# Upset rate for a Weibull cross-section in an inverse-square LET spectrum

A latch whose upset cross-section follows a Weibull curve with zero threshold, struck along one direction by particles whose integral flux falls as the inverse square of the linear energy transfer (LET), has the upset rate

$$R=\frac{\sigma_{\rm sat}A}{W^{2}}\,\Gamma\!\left(1-\frac{2}{s}\right),\qquad s>2 .$$

For $0<s\le 2$ the rate integral diverges. This page derives both statements, then finds which part of the spectrum produces the upsets.

## Notation and premises

| Symbol | Meaning | Unit |
|---|---|---|
| $L$ | LET divided by mass density | MeV cm²/mg |
| $\sigma(L)$ | upset cross-section of one latch | cm² |
| $\sigma_{\rm sat}$ | limit of $\sigma(L)$ at large $L$ | cm² |
| $W$ | Weibull width | MeV cm²/mg |
| $s$ | Weibull shape, a positive pure number | none |
| $F(>L)$ | flux of particles with LET above $L$ | cm⁻² s⁻¹ |
| $A$ | amplitude of the spectrum | MeV² cm² mg⁻² s⁻¹ |
| $R$ | expected upsets of one latch per unit time | s⁻¹ |

The derivation uses four premises.

1. **One direction.** All particles travel along the same direction. $F$ counts them per unit area of a plane normal to that direction, and $\sigma$ refers to the same direction and the same plane.
2. **LET sets the response.** The cross-section depends on the particle through $L$ alone. By definition, a flux $\phi$ of particles of LET $L$ produces an expected $\sigma(L)\,\phi$ upsets per unit time.
3. **Weibull cross-section with zero threshold.** For $L\ge 0$,

$$\sigma(L)=\sigma_{\rm sat}\left[1-e^{-(L/W)^s}\right].$$

4. **Inverse-square spectrum.** For all $L>0$,

$$F(>L)=\frac{A}{L^2}.$$

## Step 1: from integral flux to rate integral

Let $f(L)\,dL$ be the flux of particles with LET between $L$ and $L+dL$. The integral flux is the sum of these contributions above $L$:

$$F(>L)=\int_L^\infty f(L')\,dL'.$$

Differentiation with respect to the lower limit gives a minus sign, so

$$f(L)=-\frac{dF}{dL}=2\,\frac{A}{L^3}.$$

By premise 2, the particles in the interval $dL$ contribute $\sigma(L)f(L)\,dL$ to the expected upset rate. Expectations add, hence

$$R=\int_0^\infty \sigma(L)f(L)\,dL
=2\sigma_{\rm sat}A\int_0^\infty\frac{1-e^{-(L/W)^s}}{L^3}\,dL. \tag{1}$$

The integrand is non-negative. The integral therefore either converges to a finite value or diverges to $+\infty$, and it can be evaluated as the limit of integrals over growing intervals.

## Step 2: convergence at both ends

At large $L$ the bracket in $\sigma$ is at most 1, so the integrand of (1) is at most $1/L^3$, which is integrable up to infinity. The upper end converges for every $s>0$.

The lower end decides the matter. Put $x=(L/W)^s$. The function $1-e^{-x}$ is concave, with slope 1 at $x=0$. It therefore lies below its tangent at the origin, and for $0\le x\le 1$ it lies above the chord from $x=0$ to $x=1$:

$$\left(1-\frac1e\right)x\;\le\;1-e^{-x}\;\le\;x,\qquad 0\le x\le 1. \tag{2}$$

For $0<L\le W$ the integrand of (1) is thus bounded from both sides by positive constants times $L^{s-3}$. The integral of this power from a small $\varepsilon$ to $W$ is

$$\int_\varepsilon^W L^{s-3}\,dL=
\begin{cases}
\dfrac{W^{s-2}-\varepsilon^{s-2}}{s-2}, & s\neq 2,\\
\ln\dfrac{W}{\varepsilon}, & s=2 .
\end{cases}$$

As $\varepsilon\to0$:

- for $s>2$ it tends to the finite value $W^{s-2}/(s-2)$, and the upper bound in (2) makes $R$ finite;
- for $s=2$ it grows as a logarithm, and the lower bound in (2) makes $R$ infinite;
- for $0<s<2$ it grows as $\varepsilon^{-(2-s)}$, and $R$ is again infinite.

The condition $s>2$ is therefore both necessary and sufficient. It has a direct meaning: the number of particles above $L$ grows as $L^{-2}$ towards small LET, and the cross-section must vanish faster than $L^2$ to keep their upsets finite.

## Step 3: integration by parts

Take a finite interval from $\varepsilon$ to $\Lambda$. With $f=-dF/dL$, integration by parts gives

$$\int_\varepsilon^\Lambda\sigma f\,dL
=\sigma(\varepsilon)F(>\varepsilon)-\sigma(\Lambda)F(>\Lambda)
+\int_\varepsilon^\Lambda F(>L)\,\frac{d\sigma}{dL}\,dL. \tag{3}$$

Both boundary terms vanish in the limit when $s>2$. For the lower one, $1-e^{-x}\le x$ yields

$$0\le\sigma(\varepsilon)F(>\varepsilon)\le
\sigma_{\rm sat}\left(\frac{\varepsilon}{W}\right)^{s}\frac{A}{\varepsilon^2}
=\frac{\sigma_{\rm sat}A}{W^s}\,\varepsilon^{s-2}\;\longrightarrow\;0 .$$

For the upper one,

$$0\le\sigma(\Lambda)F(>\Lambda)\le\frac{\sigma_{\rm sat}A}{\Lambda^2}\;\longrightarrow\;0 .$$

What remains is

$$R=\int_0^\infty F(>L)\,\frac{d\sigma}{dL}\,dL. \tag{4}$$

The chain rule supplies the derivative of the cross-section:

$$\frac{d\sigma}{dL}=\sigma_{\rm sat}\,\frac{s}{W}\left(\frac LW\right)^{s-1}e^{-(L/W)^s}. \tag{5}$$

Divided by $\sigma_{\rm sat}$, this derivative is non-negative and integrates to 1, so it is a probability density. Equation (4) then says that $R$ is $\sigma_{\rm sat}$ times the mean of $F(>\theta)$, where $\theta$ is a sharp threshold LET drawn from a Weibull distribution.

## Step 4: reduction to a Gamma function

Insert (5) and premise 4 into (4):

$$R=\sigma_{\rm sat}A\int_0^\infty\frac{1}{L^2}\,\frac sW\left(\frac LW\right)^{s-1}e^{-(L/W)^s}\,dL.$$

Substitute

$$u=\left(\frac LW\right)^s,\qquad
du=\frac sW\left(\frac LW\right)^{s-1}dL,\qquad
\frac1{L^2}=\frac{u^{-2/s}}{W^2}.$$

The limits $0$ and $\infty$ are unchanged, since $s>0$. The differential absorbs the whole Weibull prefactor, and

$$R=\frac{\sigma_{\rm sat}A}{W^2}\int_0^\infty u^{-2/s}e^{-u}\,du .$$

Euler's integral $\Gamma(a)=\int_0^\infty u^{a-1}e^{-u}\,du$ holds for $a>0$. Here $a-1=-2/s$, so $a=1-2/s$, which is positive because $s>2$. This gives

$$\boxed{R=\frac{\sigma_{\rm sat}A}{W^{2}}\,\Gamma\!\left(1-\frac2s\right),\qquad s>2.} \tag{6}$$

The units agree: $A/W^2$ is a flux, and a flux times an area is a rate.

## How the rate depends on the parameters

**Equivalent sharp threshold.** Since $A/W^2=F(>W)$, equation (6) can be written

$$R=\sigma_{\rm sat}\,F(>W)\,\Gamma\!\left(1-\frac2s\right)
=\sigma_{\rm sat}\,F(>L_{\rm eff}),\qquad
L_{\rm eff}=\frac{W}{\sqrt{\Gamma(1-2/s)}}. \tag{7}$$

A latch with cross-section zero below $L_{\rm eff}$ and $\sigma_{\rm sat}$ above it has the same rate in this spectrum.

**Direction of the shape effect.** Let $p=2/s$, so that $0<p<1$, and let $g(p)=\ln\Gamma(1-p)$. The logarithm of the Gamma function is convex for positive argument, so $g$ is convex. At $p=0$ it has the value $g(0)=0$ and the slope $g'(0)=-\psi(1)=\gamma_{\rm E}>0$, where $\psi$ is the digamma function and $\gamma_{\rm E}$ is Euler's constant. A convex function has a non-decreasing slope, hence $g$ rises with $p$ over the whole range. Three consequences follow:

- $\Gamma(1-2/s)>1$, so $L_{\rm eff}<W$;
- at fixed $\sigma_{\rm sat}$, $A$ and $W$, the rate falls as $s$ rises;
- as $s\to\infty$, the Gamma factor tends to 1 and $R\to\sigma_{\rm sat}F(>W)$, the rate of a sharp step at $W$.

**Approach to the divergence.** Put $a=1-2/s=(s-2)/s$. Because $a\,\Gamma(a)=\Gamma(1+a)\to1$ as $a\to0$,

$$(s-2)\,\Gamma\!\left(1-\frac2s\right)=s\,a\,\Gamma(a)\;\longrightarrow\;2
\qquad (s\to2^+).$$

The rate thus grows as $2\sigma_{\rm sat}A/[W^2(s-2)]$ as $s\to2^+$.

The rate climbs steeply as $s$ falls towards 2 and flattens towards the sharp-step value at large $s$, as the plot of $R/[\sigma_{\rm sat}F(>W)]$ against $s$ shows for fixed $\sigma_{\rm sat}$, $A$ and $W$. The approximation $2/(s-2)$ follows the full result close to the divergence, but for $s>4$ it drops below the sharp-step value, which the full result never does.

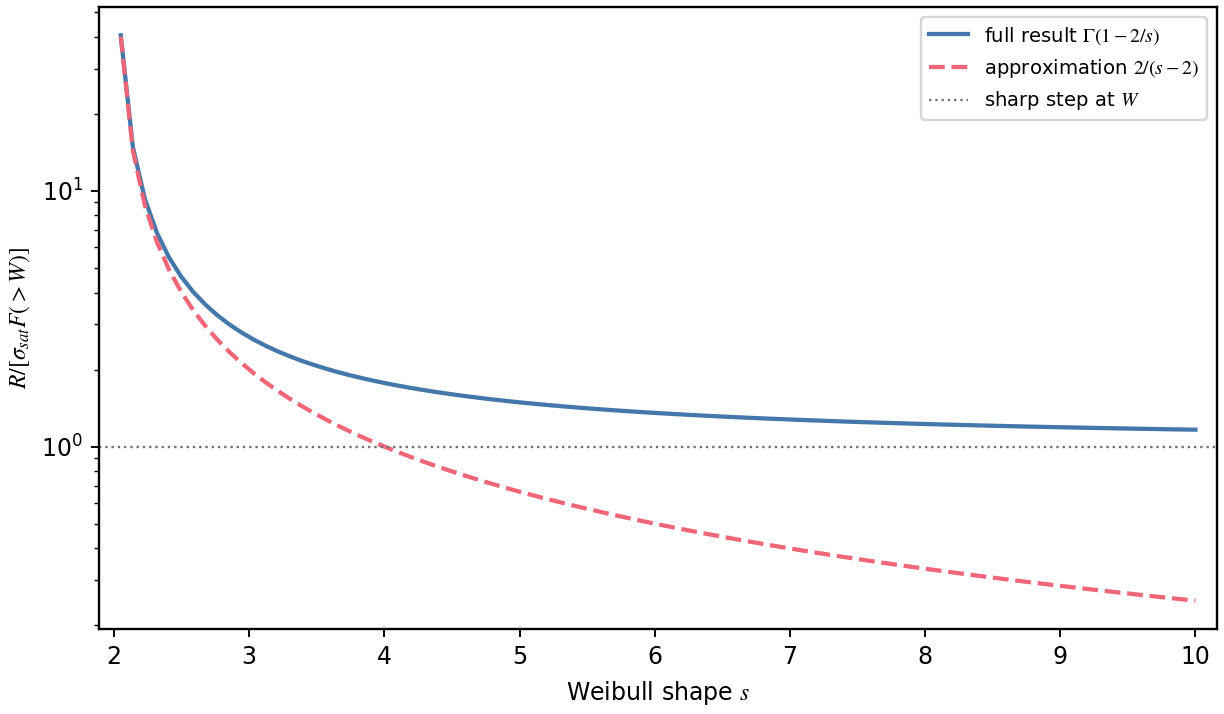

**Small parameter changes.** The logarithmic differential of (6) is

$$\frac{dR}{R}=\frac{d\sigma_{\rm sat}}{\sigma_{\rm sat}}+\frac{dA}{A}
-2\,\frac{dW}{W}+\frac2s\,\psi\!\left(1-\frac2s\right)\frac{ds}{s}. \tag{8}$$

The last coefficient is negative, in line with the fall of $R$ with $s$.

## Which LET produces the upsets

**The most productive LET.** The contribution per unit interval of $\ln L$ is $L\,\sigma(L)f(L)$. In terms of $u=(L/W)^s$ it equals

$$L\,\sigma f=\frac{2\sigma_{\rm sat}A}{W^2}\left(1-e^{-u}\right)u^{-2/s}.$$

Its logarithmic derivative with respect to $u$ is

$$\frac{1}{e^u-1}-\frac{2}{su},$$

which is positive when $e^u-1<su/2$ and negative when $e^u-1>su/2$. The curve $e^u-1$ is strictly convex, starts at the origin with slope 1 and eventually exceeds any straight line. For $s>2$ the line $su/2$ starts with a larger slope, so the two meet once at a positive $u_*$. The contribution rises before $u_*$ and falls after it. Its maximum is at

$$L_*=W\,u_*^{1/s},\qquad e^{u_*}-1=\frac{s\,u_*}{2}. \tag{9}$$

**The share above a chosen LET.** Let $L_{\rm m}>0$ and $x=(L_{\rm m}/W)^s$. Use (3) with $\varepsilon=L_{\rm m}$ and $\Lambda\to\infty$. The lower boundary term now stays, and the substitution of Step 4 changes the lower limit of the integral to $x$:

$$R(>L_{\rm m})=\frac{\sigma_{\rm sat}A}{W^2}
\left[\left(\frac{W}{L_{\rm m}}\right)^2\left(1-e^{-x}\right)
+\Gamma\!\left(1-\frac2s,\,x\right)\right], \tag{10}$$

where $\Gamma(a,x)=\int_x^\infty u^{a-1}e^{-u}\,du$ is the upper incomplete Gamma function.

Equation (10) has two uses:

- If the density $f(L)$ of Step 1 holds up to $L_{\rm m}$ and the flux is zero beyond, the rate for $s>2$ is $R-R(>L_{\rm m})$.
- If the density $f(L)$ of Step 1 holds above $L_{\rm m}$ and the flux is zero below, the rate is $R(>L_{\rm m})$. This is finite for every $s>0$, because the lower end that caused the divergence is absent. For $s\le2$ it grows without bound as $L_{\rm m}\to0$.

## Numerical illustration: a hardened latch

The latch has the width $W=$ 60 MeV cm²/mg. The other parameters are assumed, so the results belong to this model latch and model spectrum:

- shape $s=$ 4;
- saturation cross-section $\sigma_{\rm sat}=$ 10⁻⁸ cm² per latch;
- flux of 10⁻⁷ cm⁻² s⁻¹ above the reference LET $L_0=$ 10 MeV cm²/mg;
- a circuit of 10⁶ identical latches.

**Flux above the width.** The inverse-square law gives $F(>W)=F(>L_0)\,(L_0/W)^2=$ 2.78 × 10⁻⁹ cm⁻² s⁻¹.

**Gamma factor.** For the assumed shape, $\Gamma(1-2/s)=\Gamma(1/2)=\sqrt\pi=$ 1.77.

**Rate.** Equation (7) gives $R=$ 4.92 × 10⁻¹⁷ s⁻¹ for one latch. Expected upsets add over the latches, so the circuit has 177 expected upsets in 10⁹ hours.

**Equivalent threshold and sensitivity.** The sharp threshold with the same rate is $L_{\rm eff}=$ 45.1 MeV cm²/mg, below $W$ as derived. The coefficient of $ds/s$ in (8) is −0.982.

**Origin of the upsets.** Equation (9) has the root $u_*=$ 1.26, which places the largest contribution per logarithmic interval at $L_*=$ 63.5 MeV cm²/mg. By (10), particles above an assumed limit $L_{\rm m}=$ 100 MeV cm²/mg supply 20.3 % of the rate. If the model spectrum ends at that limit, the expected number for the circuit in the same time drops to 141.